\section{Undercut length at which product water condenses}

Hydrogen fluoride vapour removes silicon dioxide by the overall reaction
\begin{equation}
\mathrm{SiO_2 + 4\,HF \longrightarrow SiF_4 + 2\,H_2O},
\label{eq:reaction}
\end{equation}
so each formula unit of oxide releases two water molecules. When a wide plate is released, this water leaves through the gap that the etch has opened beneath the plate. The longer the gap, the higher the water pressure at the front must be to drive the water out. The task is to find the undercut length $L_c$ at which that pressure reaches the condensation pressure.

\subsection*{Model and conventions}

The gap is a straight channel of height $h$ and width $w$, open at $x=0$ and closed by the oxide front at $x=L$. The front is flat, fills the whole height and width, and advances at constant speed $v$. The plate and the substrate neither absorb nor release water. The oxide contains $N$ formula units of SiO$_2$ per volume.

Water is a dilute ideal gas at uniform temperature $T$ in a carrier gas. It moves by diffusion with a constant coefficient $D$ that does not depend on $h$, and transport by net gas flow is left out. Its partial pressure is $p(x)$, with $p(0)=p_0$ at the opening. Condensation sets in at $p_c>p_0$. Removal is quasi-steady: at each $L$, the water released at the front equals the water leaving through the opening. Flow towards the opening is counted as positive.

The plate is released at $v=$ 1~$\mu$m/min over an oxide of thickness $h=$ 3~$\mu$m at $T=$ 313~K. The model system has these assumed parameters: $N=$ 22~nm$^{-3}$, $D=$ 20~mm$^2$/s, $p_0=$ 900~Pa and $p_c=$ 1000~Pa.

\subsection*{A wrong attempt}

\textbf{The following derivation contains an error, and its result is wrong.}

In the quasi-steady state the pressure rises linearly from the opening to the front. At the onset of condensation the pressure difference is $p_c-p_0$. The channel has cross-section $h$ per unit width, so the outflow of water is
\begin{equation}
J_{\mathrm{out}}=\frac{hD\,(p_c-p_0)}{k_BT\,L}.
\label{eq:wrongout}
\end{equation}
The front consumes $Nv$ formula units and therefore releases $2Nv$ water molecules. Equating release and outflow gives
\begin{equation}
2Nv=\frac{hD\,(p_c-p_0)}{k_BT\,L}
\qquad\text{(wrong)},
\label{eq:wrongbalance}
\end{equation}
and hence
\begin{equation}
L_{\mathrm{wrong}}=\frac{hD\,(p_c-p_0)}{2Nk_BT\,v}
\qquad\text{(wrong)}.
\label{eq:wrongresult}
\end{equation}
With all lengths entered in micrometres, the right-hand side has the numerical value 1893. Read as a length in micrometres, this is an undercut of 1.89 mm.

\subsection*{The symptom}

The units give the error away. The product $Nk_BT$ is a pressure, so $D(p_c-p_0)/(Nk_BTv)$ has the unit of $D/v$, which is a length. The additional factor $h$ turns the right-hand side of equation~(\ref{eq:wrongresult}) into an area. Its numerical value therefore cannot be read as a length. If all lengths are entered in millimetres and the result is read in millimetres, the same data give an undercut of 1.89 $\mu$m. The two readings differ by the ratio of a millimetre to a micrometre, although nothing physical has changed.

A thought experiment shows the same fault without units. Divide the channel into an upper and a lower half by a thin, impermeable horizontal sheet. Since $p$ depends on $x$ alone, no water crosses the plane of the sheet, and the pressure profile stays as it was. Each half is now a channel of height $h/2$ with a full-height front, for which equation~(\ref{eq:wrongresult}) predicts condensation at half the previous length. This contradicts the unchanged profile.

\subsection*{The faulty line}

The fault lies in equation~(\ref{eq:wrongbalance}). Its left-hand side is a release per area of front, while its right-hand side is an outflow per width of channel. Per width, the front has area $h$ and releases $2Nvh$. The height belongs on both sides or on neither.

\subsection*{The mended derivation}

In a time $\mathrm{d}t$ the front removes the oxide volume $hwv\,\mathrm{d}t$. By equation~(\ref{eq:reaction}), the rate of water release over the whole front is
\begin{equation}
R=2Nv\,hw.
\label{eq:release}
\end{equation}
The number density of water is $p/(k_BT)$. Fick's law then gives the flow towards the opening through the cross-section at $x$:
\begin{equation}
Q=\frac{D\,hw}{k_BT}\,\frac{\mathrm{d}p}{\mathrm{d}x}.
\label{eq:flow}
\end{equation}
In the quasi-steady state no water accumulates between $x$ and the front, so $Q=R$ at every $x$. The cross-section $hw$ cancels:
\begin{equation}
\frac{\mathrm{d}p}{\mathrm{d}x}=\frac{2Nk_BT\,v}{D}.
\label{eq:gradient}
\end{equation}
Integration from the opening to the front yields
\begin{equation}
p(L)=p_0+\frac{2Nk_BT\,v\,L}{D}.
\label{eq:front}
\end{equation}
The gradient is positive, so the pressure is highest at the front, and condensation starts there. The condition $p(L)<p_c$ is equivalent to
\begin{equation}
L<L_c=\frac{D\,(p_c-p_0)}{2Nk_BT\,v}.
\label{eq:result}
\end{equation}
A taller gap offers the water a larger outlet, but its front releases more water in the same proportion. At fixed $v$ and $D$, the height therefore has no influence on $L_c$.

The quasi-steady premise can be checked against this solution. While the undercut grows from zero to $L_c$, the front releases $2NhwL_c$ water molecules. At $L_c$ the mean pressure in the channel is $(p_0+p_c)/2$, so the ratio of water held in the gas to water released is
\begin{equation}
s=\frac{p_0+p_c}{4Nk_BT}.
\label{eq:storage}
\end{equation}
The diffusion time $L_c^2/D$, divided by the etch time $L_c/v$, is
\begin{equation}
\frac{vL_c}{D}=\frac{p_c-p_0}{2Nk_BT}.
\label{eq:times}
\end{equation}
For the model system these ratios are 5.0 and 0.53 parts per million. The stored water is thus a small part of the balance, and the profile adjusts much faster than the front moves.

\subsection*{The size of the error}

Equation~(\ref{eq:result}) gives
\begin{equation}
L_c=0.631\ \mathrm{mm}
\end{equation}
for the model system. The wrong attempt, evaluated and read in micrometres, gave 1.89 mm. It overstates the permitted undercut by a factor of 3, which is the numerical value of $h$ in micrometres. The excess is 1.26 mm.

A plate designed for the wrong length would reach the onset of condensation after one third of its planned undercut. If equation~(\ref{eq:front}) is continued to the full planned length as though no liquid formed, it gives a front pressure of 1200 Pa, which exceeds the condensation pressure of 1000 Pa.

The front pressure $p(L)$ of equation~(\ref{eq:front}) is plotted against the undercut length for the model system, with $v=$ 1~$\mu$m/min, $T=$ 313~K, $N=$ 22~nm$^{-3}$, $D=$ 20~mm$^2$/s and $p_0=$ 900~Pa held fixed. It rises linearly and meets the condensation pressure $p_c$ at $L_c$, well before the wrong length read in micrometres. Beyond $L_c$ the line is the continuation without liquid.

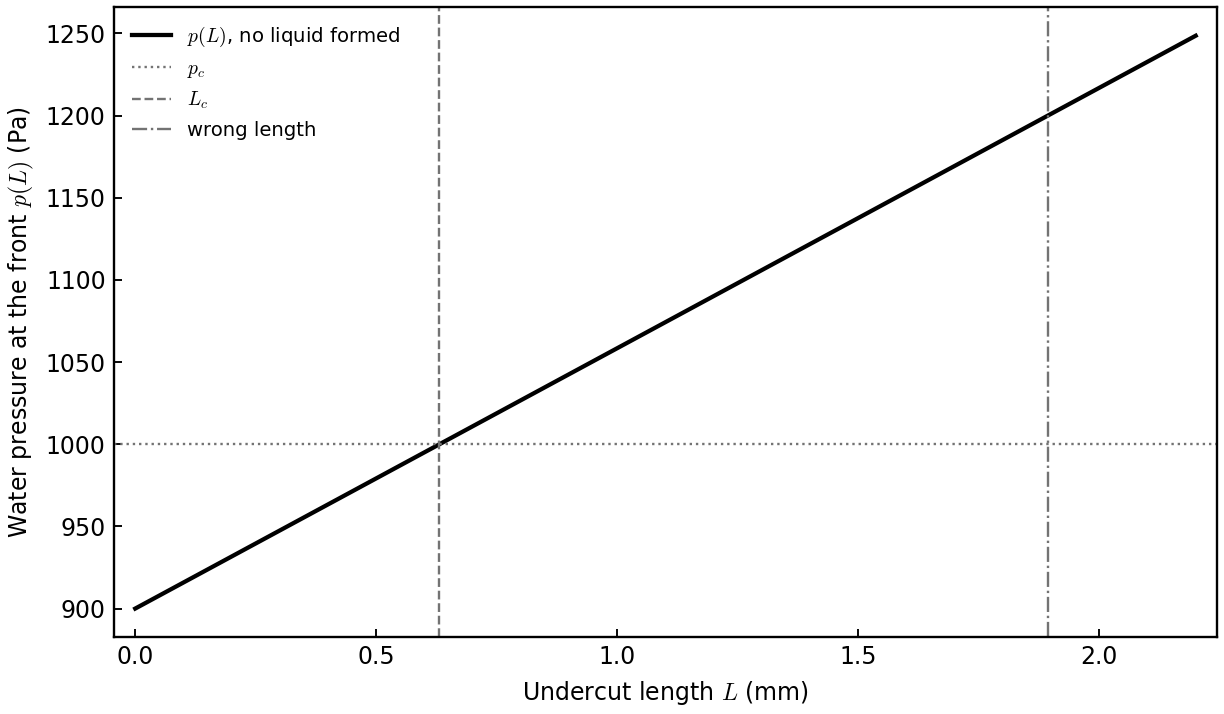

The factor belongs to the chosen unit as much as to the gap. In the millimetre reading, the same faulty formula understates the permitted undercut, giving 1.89 $\mu$m in place of 631 $\mu$m. Equation~(\ref{eq:result}) gives the same physical length in either unit.